Oxygen leak tolerance of selective oxidation

1. Premises and conventions

In selective oxidation a wafer carrying silicon and a metal electrode is held in a mixture of steam and hydrogen that oxidizes the silicon and leaves the metal reduced. Sought: the range of oxygen leaks into the gas supply for which this remains true.

P1. The gas is an ideal mixture of H₂, H₂O, O₂ and an inert diluent at uniform temperature T and total pressure P. Species i, at partial pressure p_i, has the molar chemical potential

μ_i = μ_i°(T) + R_g T ln(p_i/p°).   (1)

Here p° is the standard pressure and R_g the gas constant. The letter R without a subscript is kept for the gas ratio.

P2. The solids are the metal M, a single oxide MO_z, Si and SiO₂. Each is a pure phase whose chemical potential depends on T alone. The metal and the silicon exchange oxygen with the gas and take part in no other reaction.

P3. Per mole of H₂ the feed contains R moles of H₂O, d moles of diluent and no O₂, with R > 0. A leak adds e ≥ 0 moles of O₂. All amounts are counted per mole of feed H₂, before any burning.

P4. The leak mixes with the feed and burns before the gas reaches the wafer, so that the reaction 2H₂ + O₂ → 2H₂O is at equilibrium there. "Complete burning" means that the residual O₂ is left out of the mole balance. Sections 4 to 6 assume complete burning; section 7 keeps the residue.

P5. The wafer does not alter the composition of the gas: the gas acts as a reservoir.

P6. The criterion is the second law at fixed T and P. The metal "stays reduced" if forming its oxide from the gas raises the Gibbs energy. Silicon "is oxidized" if forming SiO₂ lowers it.

Three reactions are needed. Each is written for one mole of O₂, and g is its standard Gibbs energy at T, products minus reactants:

(W)  2H₂ + O₂ → 2H₂O,   g_W
(M)  (2/z)M + O₂ → (2/z)MO_z,   g_M
(S)  Si + O₂ → SiO₂,   g_S

The symbol r denotes the ratio p(H₂O)/p(H₂) of any gas. By P1 partial pressures are proportional to amounts, so r is also the mole ratio H₂O/H₂. Its value is R in the feed and R′ after the leak has burnt completely.

2. Oxygen pressure of a steam–hydrogen mixture

By P4 reaction (W) is at equilibrium:

2μ(H₂O) − 2μ(H₂) − μ(O₂) = 0.

Insert (1). The standard terms add up to g_W. The logarithms for H₂O and H₂ combine into 2 ln r, and p° cancels between them:

g_W + 2R_g T ln r − R_g T ln[p(O₂)/p°] = 0.   (2)

Solve for the oxygen pressure:

p(O₂) = p° r² exp(g_W/R_g T).   (3)

Here and below, a product after a solidus, such as R_g T, belongs wholly to the denominator. At given T the ratio r thus fixes the oxygen pressure, and with it the chemical potential of oxygen. Neither P nor d appears in (3).

3. Thresholds and the selective window

Let Δg_M be the change in Gibbs energy when reaction (M) consumes one mole of O₂ from the actual gas. By P2 the solids contribute their standard terms. By P5 the oxygen pressure stays fixed while they react. With (1) for O₂,

Δg_M = g_M − R_g T ln[p(O₂)/p°].   (4)

This vanishes at the oxygen pressure

p_c = p° exp(g_M/R_g T),   (5)

at which metal and oxide coexist. It is positive below p_c and negative above. Now eliminate p(O₂) from (4) with (2):

Δg_M = g_M − g_W − 2R_g T ln r.

Define the oxidation threshold Rc as the ratio at which this is zero. Then

Rc = exp[(g_M − g_W)/(2R_g T)],   Δg_M = 2R_g T ln(Rc/r).   (6)

The logarithm is an increasing function, so by P6 the metal stays reduced if and only if r < Rc.

The difference g_M − g_W belongs to reaction (M) minus reaction (W):

(2/z)M + 2H₂O → (2/z)MO_z + 2H₂.

Two moles of steam are replaced by two moles of hydrogen. This is the origin of the factor 2 in (6). The amount of gas does not change, and Rc is accordingly independent of P. Dividing (3) by (5) and using the definition of Rc gives a form needed in section 7:

p(O₂) = p_c (r/Rc)².   (7)

The same steps applied to reaction (S) give

R_Si = exp[(g_S − g_W)/(2R_g T)],   Δg_S = 2R_g T ln(R_Si/r).

Silicon is oxidized when Δg_S < 0, that is, for r > R_Si. Both requirements together define the selective window:

R_Si < r < Rc.   (8)

Since Rc/R_Si = exp[(g_M − g_S)/(2R_g T)], the window exists if and only if g_S < g_M. From here on the feed is taken to lie inside it: R_Si < R < Rc.

4. Mole balance with a leak

By reaction (W), each mole of O₂ that burns removes two moles of H₂ and forms two moles of H₂O. For e < 1/2 hydrogen is in excess, and complete burning changes the amounts as follows:

H₂:  1 → 1 − 2e
H₂O:  R → R + 2e
O₂:  e → 0
diluent:  d → d

Check by atoms. Hydrogen: 2 + 2R before, and 2(1 − 2e) + 2(R + 2e) = 2 + 2R after. Oxygen: R + 2e before and after.

The sum of H₂ and H₂O stays at 1 + R. The burnt gas therefore has the same total amount as the feed without the leak,

N = 1 + R + d.

The new ratio is the amount of steam divided by the amount of hydrogen:

R′ = (R + 2e)/(1 − 2e).   (9)

The leak raises the numerator and lowers the denominator. By the quotient rule,

dR′/de = [2(1 − 2e) + 2(R + 2e)]/(1 − 2e)² = 2(1 + R)/(1 − 2e)² > 0.   (10)

So R′ rises strictly from R at e = 0 and grows without bound as e approaches 1/2. It crosses each value above R once. Two things follow. First, R′ ≥ R > R_Si, so the leak cannot stop the oxidation of the silicon. Second, the gas leaves the window (8) at its upper edge, at a single value of e.

5. The tolerance

The metal stays reduced if and only if R′ < Rc. With (9) this reads

(R + 2e)/(1 − 2e) < Rc.

The factor 1 − 2e is positive, so multiplying by it keeps the direction of the inequality:

R + 2e < Rc − 2eRc.

Collect the terms in e:

2e(1 + Rc) < Rc − R.

Divide by the positive factor 2(1 + Rc):

e < e_max,   e_max = (Rc − R)/[2(1 + Rc)].   (11)

Each step is reversible, so for e < 1/2 the condition is both necessary and sufficient. The whole chain is contained in the identity

Rc − R′ = 2(1 + Rc)(e_max − e)/(1 − 2e),   (12)

whose two sides have the sign of e_max − e.

It remains to check the restriction e < 1/2. Subtract (11) from 1/2:

1/2 − e_max = (1 + R)/[2(1 + Rc)] > 0.

The threshold is therefore reached while hydrogen is still present, and every leak allowed by (11) satisfies the restriction. For e ≥ 1/2 complete burning leaves no hydrogen, and r < Rc cannot hold.

Result. Under P1 to P6, with complete burning and a feed inside the window (8), oxidation remains selective if and only if e < e_max. The tolerance e_max lies between 0 and 1/2.

6. Consequences

(a) Meaning of the factor 1 + Rc. Write the third line of the derivation as

2e + 2eRc < Rc − R.

The right side is the distance of the feed from the threshold. The term 2e is the steam formed. The term 2eRc arises from the hydrogen lost, since each mole of H₂ can hold Rc moles of steam in balance. A count that keeps the first term and omits the second gives the bound (Rc − R)/2, which is too large by the factor 1 + Rc.

(b) Leaks add. Define the burnt fraction of the hydrogen, y = r/(1 + r) = H₂O/(H₂ + H₂O). From the amounts in section 4,

y′ = (R + 2e)/(1 + R) = y₀ + 2e/(1 + R),   y₀ = R/(1 + R).

Unlike R′, this is linear in e. With y_c = Rc/(1 + Rc), the condition y′ < y_c gives

e_max = (1 + R)(y_c − y₀)/2,

which is (11) again, because y_c − y₀ = (Rc − R)/[(1 + Rc)(1 + R)]. Several leaks upstream of the wafer, each counted per mole of feed H₂, raise y by the sum of their separate increments. Condition (11) then applies to their sum, whatever their order along the line.

(c) Dependence on feed and threshold. Differentiate (11):

∂e_max/∂R = −1/[2(1 + Rc)],   ∂e_max/∂Rc = (1 + R)/[2(1 + Rc)²].   (13)

The tolerance falls linearly as the feed is made wetter and vanishes at R = Rc. It rises with the threshold and tends to 1/2 as Rc → ∞, where the limit is set by exhaustion of the hydrogen.

Solved for R, condition (11) is a rule for choosing the feed. Oxidation is selective for every leak from zero up to a specified value e* if and only if

R_Si < R < Rc − 2e*(1 + Rc).   (14)

The lower bound comes from the gas without a leak, the upper from the gas with the largest leak. This range of feeds closes at e* = (Rc − R_Si)/[2(1 + Rc)].

(d) Dependence on temperature. Let h_M and h_W be the standard enthalpies of reactions (M) and (W). The Gibbs–Helmholtz relation, d(g/T)/dT = −h/T², applied to (6) gives

d ln Rc/dT = −(h_M − h_W)/(2R_g T²).

Combine this with the second derivative listed in (13), at fixed R:

∂e_max/∂T = −(h_M − h_W) Rc(1 + R)/[4R_g T²(1 + Rc)²].

Heating raises the tolerance if h_M < h_W, that is, if oxidation of the metal by steam is exothermic. It lowers the tolerance if that reaction is endothermic.

(e) A safety margin. Require Δg_M > m for a chosen m ≥ 0 per mole of O₂. By (6) this means R′ < R_m, with R_m = Rc exp[−m/(2R_g T)]. The algebra of section 5 with R_m in place of Rc gives

e < e_m,   e_m = (R_m − R)/[2(1 + R_m)].   (15)

This bound is positive if m is less than the margin of the feed itself, 2R_g T ln(Rc/R). By (6), R_m is also the threshold of a metal whose g_M is lower by m. A leak that obeys (15) therefore leaves the metal reduced even if g_M has been overestimated by as much as m.

(f) Flows and dilution. Let Q be the total molar flow of the feed and Q_L the molar flow of leaking O₂. The flow of feed H₂ is Q/N, so e = N Q_L/Q. The feed has the mole fractions x(H₂) = 1/N and x(H₂O) = R/N. Condition (11) becomes

Q_L/Q < e_max/N = [Rc x(H₂) − x(H₂O)]/[2(1 + Rc)].   (16)

At fixed R and Q, adding diluent leaves e_max unchanged but lowers the tolerated leak flow in proportion to 1/N. At fixed steam fraction and Q, replacing diluent by hydrogen raises the tolerated flow linearly.

(g) Steam pressure. After burning, the silicon is exposed to

p(H₂O) = P(R + 2e)/N.

The leak multiplies the steam pressure by 1 + 2e/R. At the limit (11), R + 2e_max = Rc(1 + R)/(1 + Rc), so the factor there is

Rc(1 + R)/[R(1 + Rc)] = y_c/y₀.   (17)

The total pressure does not occur in (11) or (16). At fixed feed composition and T, raising P therefore raises the steam pressure in proportion and leaves both tolerances unchanged, within P1 and P2.

7. Keeping the residual oxygen

Now drop complete burning and keep the equilibrium of P4. Take p_c < P. Of the e moles of O₂ let b burn, and let δ = e − b remain. A negative b means net dissociation of steam. The amounts are

H₂: 1 − 2b,   H₂O: R + 2b,   O₂: δ,   total: N + δ.

Positive amounts of hydrogen and steam require −R/2 < b < 1/2. The ratio is (9) with b in place of e:

r = (R + 2b)/(1 − 2b).

By Dalton's law, p(O₂) = Pδ/(N + δ). Solve for δ and add b:

e = b + N p(O₂)/[P − p(O₂)],   (18)

where p(O₂) is given in terms of r by (7).

The right side of (18) increases strictly with b: r increases with b by (10), p(O₂) increases with r by (7), and the last term increases with p(O₂) as long as p(O₂) < P. The right side starts from −R/2 at b = −R/2 and grows without bound as p(O₂) approaches P. Each e ≥ 0 thus determines one b, and a larger leak gives a larger b and a larger r.

At the threshold r = Rc. Identity (12), with b in place of e, then gives b = e_max, and (7) gives p(O₂) = p_c. Insert both in (18). The metal stays reduced if and only if

e < e_max + δ_c,   δ_c = N p_c/(P − p_c).   (19)

Since δ_c > 0, condition (11) is still sufficient when the residue is kept. It understates the tolerance by δ_c, the amount of O₂ that the gas holds unburnt when metal and oxide coexist.

The two terms of (19) separate the effect of burning. Suppose that P4 is dropped and the leak reaches the wafer with nothing burnt, b = 0. Then p(O₂) = Pe/(N + e). Equation (4) was obtained without the gas equilibrium and still applies. It shows that the direct reaction (M) lowers the Gibbs energy as soon as Pe/(N + e) > p_c, that is, for e > δ_c. Burning therefore raises the leak at which reaction (M) becomes favourable from δ_c to e_max + δ_c.

8. Numerical illustration: a model molybdenum electrode

Conditions: 750 °C, that is T = 1023.1 K; feed ratio R = 0.05; d = 9 moles of diluent per mole of H₂; P = 100 kPa; p° = 100 kPa.

The molybdenum electrode is represented by a model metal M with the single oxide MO₂. The three standard Gibbs energies at this temperature are assumed round values, per mole of O₂:

g_W = −380 kJ/mol,   g_M = −400 kJ/mol,   g_S = −730 kJ/mol.

All results below belong to this model and are not data for molybdenum.

Window. With R_g T = 8.51 kJ/mol, section 3 gives

Rc = 0.309,   R_Si = 1.16 × 10⁻⁹.

The feed lies inside the window (8). Without a leak, oxidation of the metal would cost Δg_M = 31.0 kJ per mole of O₂.

Effect of a leak. Equations (9) and (6) give, for three sizes of leak:

e = 0.02:  R′ = 0.0938,  Δg_M = 20.3 kJ/mol,  metal reduced
e = 0.08:  R′ = 0.250,  Δg_M = 3.59 kJ/mol,  metal reduced
e = 0.12:  R′ = 0.382,  Δg_M = −3.61 kJ/mol,  metal oxidized

Silicon is oxidized in all three cases.

Tolerance. From (11),

e_max = (0.309 − 0.05)/[2(1 + 0.309)] = 0.0988.

This lies between the second and third leaks, as the change of sign of Δg_M requires. Omitting the loss of hydrogen would give the bound 0.129 and would wrongly admit the third leak.

The step from (9) to (11) locates the leak at which R′ reaches the threshold, and the figure shows this crossing for R = 0.05 and Rc = 0.309. The ratio R′ bends upward because hydrogen is lost as steam is formed, and it passes Rc at e_max = 0.0988, beyond which the metal is oxidized. The straight line R + 2e, which counts only the steam formed, stays below the threshold up to e = 0.129.

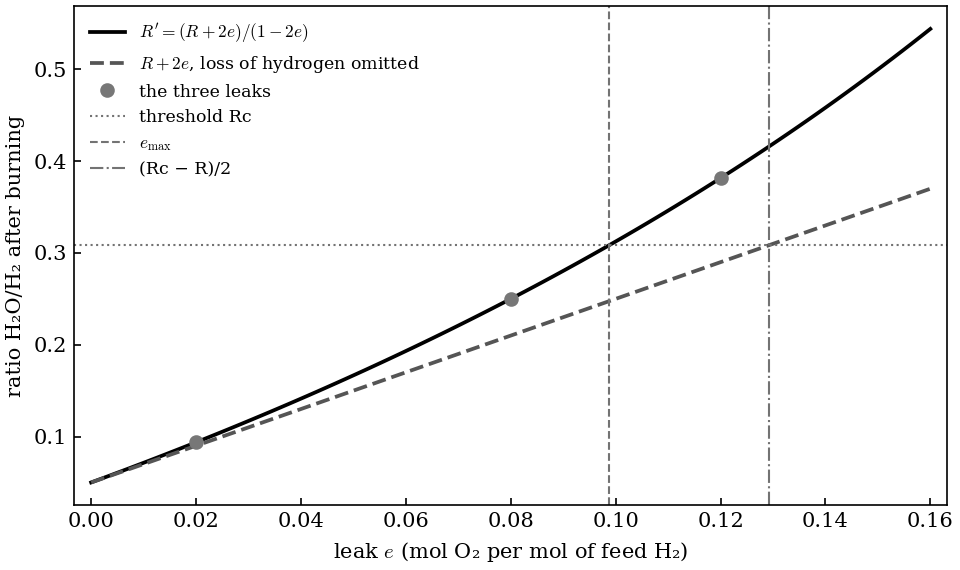

At the limit the steam pressure has risen from 0.498 kPa to 2.46 kPa, by the factor 4.95 of (17). A required margin m = 10 kJ/mol lowers the permitted ratio to R_m = 0.171 and, by (15), the permitted leak to e_m = 0.0519.

Residual oxygen. From (5), p_c = 3.80 × 10⁻¹⁶ Pa, and from (19), δ_c = 3.81 × 10⁻²⁰. Adding δ_c changes none of the printed figures of e_max. Without burning, a leak larger than this δ_c would already make the direct oxidation of the metal favourable.

With the leak burnt upstream, the model electrode stays reduced for leaks below 0.0988 mol of O₂ per mole of feed H₂. By (16) this is an oxygen flow of 0.983 % of the total feed flow.